Dear colleague,

Two electrons shared by two equal sites can lower their Hartree--Fock energy by giving up a symmetry of the Hamiltonian. The sign of one energy difference decides which symmetry goes: spin polarisation on one side, charge polarisation on the other. Below I derive both branches in closed form, prove that they are the lowest determinants of their class, and apply the result to a stretched hydrogen-like pair of donors in a model semiconductor.

\subsection*{Premises and conventions}

Each site $i=1,2$ carries one real orbital, the two orbitals are orthonormal, and their site energies are equal and set to zero. The Hamiltonian is
\begin{equation}
H=-t\sum_{\sigma}\left(c^\dagger_{1\sigma}c_{2\sigma}+c^\dagger_{2\sigma}c_{1\sigma}\right)
+U\sum_{i}n_{i\uparrow}n_{i\downarrow}+V\,n_1n_2 ,
\label{eq:H}
\end{equation}
with $t>0$, real $U$ and $V$, and $n_i=n_{i\uparrow}+n_{i\downarrow}$. I write $W=U-V$ for the extra cost of putting both electrons on one site. Spin is measured in units of $\hbar$.

The trial states are all determinants with one spin-up electron in an orbital $\varphi_\uparrow$ and one spin-down electron in an orbital $\varphi_\downarrow$. Restricted Hartree--Fock (RHF) demands $\varphi_\uparrow=\varphi_\downarrow$; unrestricted Hartree--Fock (UHF) drops this demand. The orbitals may be complex.

\subsection*{The energy of every trial determinant}

Let $\varphi_\sigma$ have amplitudes $a_\sigma$ and $b_\sigma$ on sites 1 and 2, with $|a_\sigma|^2+|b_\sigma|^2=1$. Define the polarisation $p_\sigma=|a_\sigma|^2-|b_\sigma|^2$. The site occupations are then
\begin{equation}
\langle n_{1\sigma}\rangle=\frac{1+p_\sigma}{2},\qquad
\langle n_{2\sigma}\rangle=\frac{1-p_\sigma}{2}.
\end{equation}
Their product gives $|a_\sigma||b_\sigma|=\tfrac12\sqrt{1-p_\sigma^2}$. With $\chi_\sigma$ the relative phase of the two amplitudes, the hopping energy of one electron is
\begin{equation}
-2t\,\mathrm{Re}(a_\sigma^*b_\sigma)=-t\sqrt{1-p_\sigma^2}\,\cos\chi_\sigma .
\end{equation}

In a determinant, occupations of opposite spin are uncorrelated, so $\langle n_{i\uparrow}n_{j\downarrow}\rangle=\langle n_{i\uparrow}\rangle\langle n_{j\downarrow}\rangle$. Two electrons of equal spin do not occur, so $n_{1\sigma}n_{2\sigma}$ contributes nothing. The probabilities of finding the electrons on the same site and on different sites are therefore
\begin{equation}
P_{\rm same}=\frac{1+p_\uparrow p_\downarrow}{2},\qquad
P_{\rm diff}=\frac{1-p_\uparrow p_\downarrow}{2}.
\label{eq:P}
\end{equation}
Weighting them with $U$ and $V$ and adding the hopping gives
\begin{equation}
E=\frac{U+V}{2}+\frac W2\,p_\uparrow p_\downarrow
-t\sum_\sigma\sqrt{1-p_\sigma^2}\,\cos\chi_\sigma .
\label{eq:E}
\end{equation}

The symmetric RHF state puts both electrons in the bonding orbital $g$, with amplitudes $(1,1)/\sqrt2$. Then $p_\sigma=0$ and $\chi_\sigma=0$, and
\begin{equation}
E_{\rm RHF}=-2t+\frac{U+V}{2}.
\label{eq:RHF}
\end{equation}

\subsection*{When the symmetric state becomes unstable}

Let $u$ be the antibonding orbital, with amplitudes $(1,-1)/\sqrt2$. Up to an overall phase, any normalised orbital can be written as
\begin{equation}
\varphi_\sigma=\cos\eta_\sigma\,g+e^{i\beta_\sigma}\sin\eta_\sigma\,u .
\end{equation}
Its site amplitudes give
\begin{equation}
p_\sigma=\sin 2\eta_\sigma\cos\beta_\sigma,\qquad
2\,\mathrm{Re}(a_\sigma^*b_\sigma)=\cos^2\eta_\sigma-\sin^2\eta_\sigma=\cos2\eta_\sigma .
\end{equation}
Split the small rotation into a real part $\theta_\sigma=\eta_\sigma\cos\beta_\sigma$ and an imaginary part $\tau_\sigma=\eta_\sigma\sin\beta_\sigma$. To second order, $p_\sigma=2\theta_\sigma$ and $\cos2\eta_\sigma=1-2(\theta_\sigma^2+\tau_\sigma^2)$. The energy changes by
\begin{equation}
\Delta E=2t\sum_\sigma(\theta_\sigma^2+\tau_\sigma^2)+2W\theta_\uparrow\theta_\downarrow .
\label{eq:second}
\end{equation}
There is no linear term, so the symmetric state is stationary for every $U$ and $V$.

The real part becomes diagonal in the normalised combinations
\begin{equation}
\kappa_S=\frac{\theta_\uparrow+\theta_\downarrow}{\sqrt2},\qquad
\kappa_T=\frac{\theta_\uparrow-\theta_\downarrow}{\sqrt2}.
\end{equation}
Since $\theta_\uparrow^2+\theta_\downarrow^2=\kappa_S^2+\kappa_T^2$ and $2\theta_\uparrow\theta_\downarrow=\kappa_S^2-\kappa_T^2$,
\begin{equation}
\Delta E=\lambda_S\kappa_S^2+\lambda_T\kappa_T^2+2t\sum_\sigma\tau_\sigma^2,
\qquad
\begin{aligned}
\lambda_S&=2t+(U-V),\\
\lambda_T&=2t-(U-V).
\end{aligned}
\label{eq:roots}
\end{equation}
The stability roots are defined here as the coefficients in $\Delta E=\lambda\kappa^2$, without a factor $\tfrac12$.

The labels follow from the first-order change of the state, $\theta_\uparrow|u_\uparrow g_\downarrow\rangle+\theta_\downarrow|g_\uparrow u_\downarrow\rangle$, where the spin-up orbital is written first. Equal angles give a combination symmetric in the orbitals, hence a spin singlet. Opposite angles give an antisymmetric combination, hence a triplet. The imaginary rotations have the positive root $2t$, so they cause no instability.

You can read off two thresholds. For $U-V>2t$ the triplet root is negative, and the spins separate. For $V-U>2t$ the singlet root is negative, and both electrons lean towards the same site. Between the thresholds all roots are positive.

\subsection*{The lowest determinant, by completing a square}

A negative root shows that a lower state exists, but it does not say where the descent ends. Equation~\eqref{eq:E} settles that without any iteration.

First, $\cos\chi_\sigma\le1$, so the lowest energy at given polarisations has $\cos\chi_\sigma=1$ wherever the square root is nonzero. Second, $(|p_\uparrow|-|p_\downarrow|)^2\ge0$ implies
\begin{equation}
\frac W2p_\uparrow p_\downarrow\ \ge\ -\frac{|W|}{4}\left(p_\uparrow^2+p_\downarrow^2\right).
\label{eq:ineq}
\end{equation}
For $W>0$ equality holds when $p_\downarrow=-p_\uparrow$, and for $W<0$ when $p_\downarrow=p_\uparrow$. The energy is thus bounded by a sum of two independent terms:
\begin{equation}
E\ge\frac{F(p_\uparrow)+F(p_\downarrow)}{2},\qquad
F(p)=\frac{U+V}{2}-2t\sqrt{1-p^2}-\frac{|W|}{2}p^2 .
\end{equation}
Put $s=\sqrt{1-p^2}$, which lies between 0 and 1. For $W\ne0$,
\begin{equation}
F=\frac{U+V-|W|}{2}-\frac{2t^2}{|W|}
+\frac{|W|}{2}\left(s-\frac{2t}{|W|}\right)^2 .
\label{eq:square}
\end{equation}

If $|W|\le2t$, the square is smallest at the end point $s=1$. Then $p_\uparrow=p_\downarrow=0$, and the minimum is the symmetric RHF state. For $W=0$ the same follows directly from $F=(U+V)/2-2ts$.

If $|W|>2t$, the square vanishes at $s=2t/|W|$, which lies inside the interval. Both spins can take this value while satisfying the equality condition of \eqref{eq:ineq}, so the bound is reached. The broken solution is therefore the global minimum among the trial determinants. The thresholds agree with those of the stability roots.

\subsection*{The spin-broken branch}

For $U-V>2t$ we have $|W|=U-V$ and $(U+V-|W|)/2=V$. The minimum has $p_\uparrow=-p_\downarrow=\pm m$, with
\begin{equation}
E_{\rm UHF}=V-\frac{2t^2}{U-V},\qquad
m^2=1-\frac{4t^2}{(U-V)^2}.
\label{eq:UHF}
\end{equation}
Define the site moment as $M_i=\langle n_{i\uparrow}-n_{i\downarrow}\rangle$, so that one fully polarised electron has $|M_i|=1$. Then $M_1=(p_\uparrow-p_\downarrow)/2=\pm m$ and $M_2=-M_1$. Each site holds one electron on average, so the charge remains balanced.

The same number measures the spin contamination. For two electrons, $S^2=\tfrac32+2\,\mathbf s_1\!\cdot\!\mathbf s_2$, and the operator that exchanges their spins is $P_\sigma=\tfrac12+2\,\mathbf s_1\!\cdot\!\mathbf s_2$. Hence $S^2=1+P_\sigma$. Antisymmetry under exchange of both spin and position lets us replace $P_\sigma$ by $-P_r$, where $P_r$ exchanges positions alone. In the determinant, $\langle P_r\rangle=|\langle\varphi_\uparrow|\varphi_\downarrow\rangle|^2$, so
\begin{equation}
\langle S^2\rangle=1-|\langle\varphi_\uparrow|\varphi_\downarrow\rangle|^2 .
\end{equation}
On this branch the two orbitals are mirror images, $a_\downarrow=b_\uparrow$ and $b_\downarrow=a_\uparrow$, with amplitudes chosen positive. Their overlap is $2a_\uparrow b_\uparrow=\sqrt{1-m^2}=2t/(U-V)$. Therefore
\begin{equation}
\langle S^2\rangle=m^2=1-\frac{4t^2}{(U-V)^2}.
\end{equation}
A pure singlet has $\langle S^2\rangle=0$ and a pure triplet has 2, so the determinant contains triplet weight $m^2/2$.

The self-consistent field gives the same moment by a separate route. With $\varphi_\downarrow$ held fixed, the part of the energy that depends on $\varphi_\uparrow$ is the expectation value of
\begin{equation}
h_\uparrow=\begin{pmatrix}
\frac{U+V}{2}+\frac W2p_\downarrow & -t\\
-t & \frac{U+V}{2}-\frac W2p_\downarrow
\end{pmatrix}.
\end{equation}
Its lower eigenvector has polarisation
\begin{equation}
p_\uparrow=-\frac{Wp_\downarrow/2}{\sqrt{(Wp_\downarrow/2)^2+t^2}} .
\end{equation}
Insert $p_\downarrow=-p_\uparrow\ne0$ and divide by $p_\uparrow$. The result is $(Wp_\uparrow/2)^2+t^2=W^2/4$, which is the $m^2$ of \eqref{eq:UHF}. The lower eigenvalue is $(U+V)/2-W/2=V$. Each electron thus sits in a potential tilted by the other, and the tilt sustains itself.

\subsection*{The charge-broken branch}

For $V-U>2t$ we have $|W|=V-U$ and $(U+V-|W|)/2=U$. Now the polarisations are equal, $p_\uparrow=p_\downarrow=\pm q$, with
\begin{equation}
E_{\rm CP}=U-\frac{2t^2}{V-U},\qquad
q^2=1-\frac{4t^2}{(V-U)^2}.
\label{eq:CP}
\end{equation}
Both electrons occupy the same orbital, so this is an RHF solution and $\langle S^2\rangle=0$. The charge difference is $\langle n_1-n_2\rangle=p_\uparrow+p_\downarrow=\pm2q$, and the site moments vanish. The two branches are related by exchanging $U$ and $V$ in the energy and replacing the staggered spin by the staggered charge.

\subsection*{How the branches start}

On either side, the energy gained over the symmetric state is the square in \eqref{eq:square}, evaluated at $s=1$:
\begin{equation}
E_{\rm RHF}-E_{\rm broken}=\frac{(|U-V|-2t)^2}{2|U-V|}.
\label{eq:gain}
\end{equation}
The gain starts quadratically in the distance from threshold, so the energy and its first derivative are continuous there. The squared order parameter is
\begin{equation}
1-\frac{4t^2}{W^2}=\frac{(|W|-2t)(|W|+2t)}{W^2},
\end{equation}
which starts linearly. The moment $m$ or $q$ itself grows as the square root of the distance from threshold.

\subsection*{What the eigenstate does}

To interpret a calculated moment, compare it with the ground state of \eqref{eq:H}. Write $|ij\rangle$ for the state with the spin-up electron on site $i$ and the spin-down electron on site $j$. The combinations
\begin{equation}
|C\rangle=\frac{|12\rangle+|21\rangle}{\sqrt2},\qquad
|I\rangle=\frac{|11\rangle+|22\rangle}{\sqrt2}
\end{equation}
have energies $V$ and $U$. Hopping takes each of $|12\rangle$ and $|21\rangle$ to $-t(|11\rangle+|22\rangle)$, so $\langle I|H|C\rangle=-2t$. The lower eigenvalue of the resulting two-by-two matrix is
\begin{equation}
E_0=\frac{U+V}{2}-\sqrt{\frac{(U-V)^2}{4}+4t^2}.
\label{eq:exact}
\end{equation}
The antisymmetric combinations of the same pairs decouple, with energies $V$ and $U$. Because $t>0$, $E_0$ lies below both, and the ground state in this sector is nondegenerate. It is a singlet, so its site moments vanish; it is even under exchange of the sites, so its charge is balanced. The static moment and the static charge difference belong to the determinant, not to this eigenstate.

For $t\ll U-V$, expanding the root gives $E_0-V\to-4t^2/(U-V)$. The UHF lowering is $-2t^2/(U-V)$, half as large. The determinant keeps the antiparallel arrangement but lacks the coherent combination of $|12\rangle$ and $|21\rangle$.

\subsection*{Illustration: a stretched donor pair}

Take two donors a distance $R$ apart in a model doped semiconductor, with two electrons in a single isotropic band. In the effective-mass description this is stretched H$_2$ with the electron mass replaced by the band mass and every Coulomb term divided by the relative permittivity $\varepsilon$. I keep one orbital per donor and map the pair on \eqref{eq:H} through the assumed forms
\begin{equation}
t(R)=t_a e^{-R/\ell},\qquad
V(R)=\frac{U}{\sqrt{1+(R/r_U)^2}},\qquad
r_U=\frac{e^2}{4\pi\varepsilon_0\varepsilon U}.
\label{eq:map}
\end{equation}
At $R=0$ this $V$ equals $U$, and at large $R$ it tends to the screened point-charge repulsion $e^2/(4\pi\varepsilon_0\varepsilon R)$. The assumed parameters are $U=40$~meV, $t_a=60$~meV, $\ell=4$~nm and $\varepsilon=10$. They give $r_U=3.60$~nm. All numbers below belong to this model.

The donor cores also contribute. I take the attraction of each electron to the far donor as $-V$ on average and the repulsion between the donor cores as $+V$. Two electrons then add a constant $-2V+V=-V$, which changes neither orbitals nor roots. The quantity $E-V$ is therefore the energy relative to two neutral donors infinitely far apart.

As $R$ grows, $2t$ falls steadily from $2t_a$ to zero, while $U-V$ rises steadily from zero to $U$. They cross once. Solving $2t(R)=U-V(R)$ gives the onset
\begin{equation}
R_c=6.88\ \text{nm}.
\end{equation}
Beyond it the triplet root is negative and the UHF branch \eqref{eq:UHF} takes over. Since $V(R)<U$ for every $R>0$, the charge-broken branch is not reached in this mapping.

The table lists three chosen separations. Here $E_{\rm HF}$ is the lowest determinant energy: the symmetric RHF value before the onset and the UHF value after it. Energies are in meV.

\begin{center}
\begin{tabular}{lccc}
$R$ (nm) & 5 & 10 & 15\\
\hline
$2t$ & 34.4 & 9.85 & 2.82\\
$U-V$ & 16.6 & 26.5 & 30.7\\
$\lambda_T$ & 17.8 & −16.6 & −27.8\\
$\lambda_S$ & 51.0 & 36.3 & 33.5\\
$E_{\rm RHF}-V$ & −26.1 & 3.38 & 12.5\\
$E_{\rm HF}-V$ & −26.1 & −1.83 & −0.130\\
$E_0-V$ & −27.1 & −3.27 & −0.258\\
$m^2=\langle S^2\rangle$ & 0 & 0.861 & 0.992
\end{tabular}
\end{center}

At 5~nm the symmetric determinant is stable. At 10~nm it lies above the energy of two separate neutral donors, while the spin-broken determinant lies below it. The reason is visible in \eqref{eq:P}: the symmetric state keeps probability $\tfrac12$ for both electrons on one donor, so $E_{\rm RHF}-V=-2t+(U-V)/2$ tends to $U/2$ as $R\to\infty$. The UHF value $-2t^2/(U-V)$ tends to zero, the correct limit for two neutral donors. In this model the calculated moment thus marks electrons localised on separate donors, while the singlet eigenstate has no static moment on either one.

The lowest determinant parts from the symmetric RHF curve without a kink at $R_c=6.88$~nm. Plotted against $R$ are $E_{\rm RHF}-V$, $E_{\rm HF}-V$ and $E_0-V$, with $U=40$~meV, $t_a=60$~meV, $\ell=4$~nm and $\varepsilon=10$ held fixed. Beyond the onset the symmetric energy climbs through zero, while the spin-broken determinant follows the eigenstate towards zero from below.

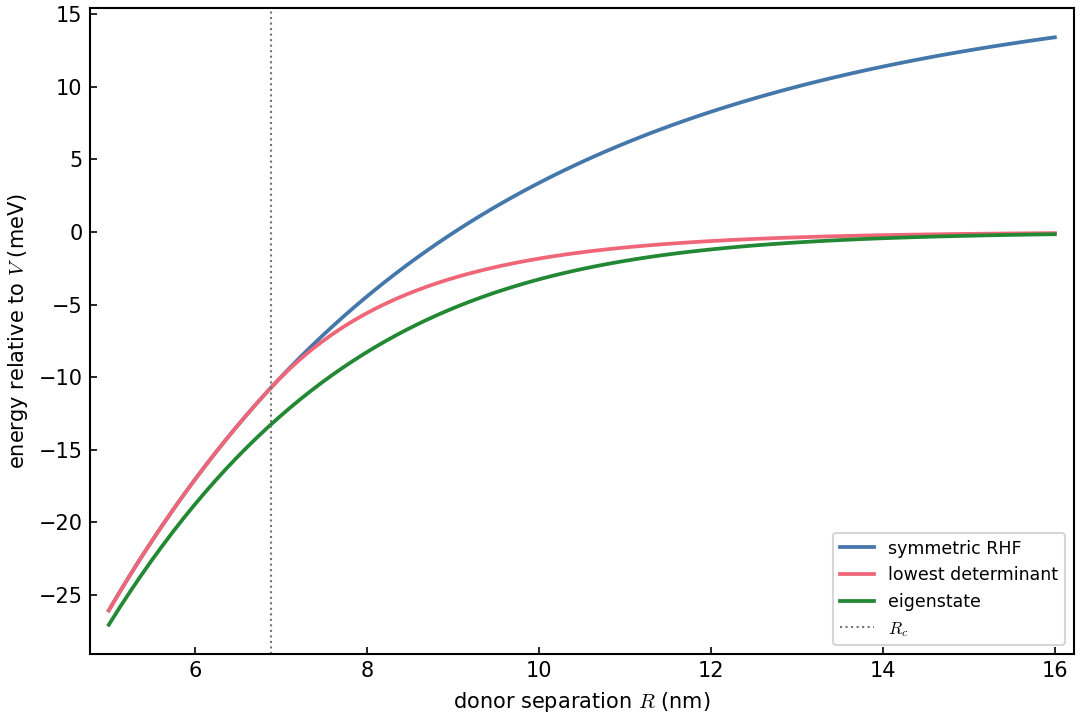

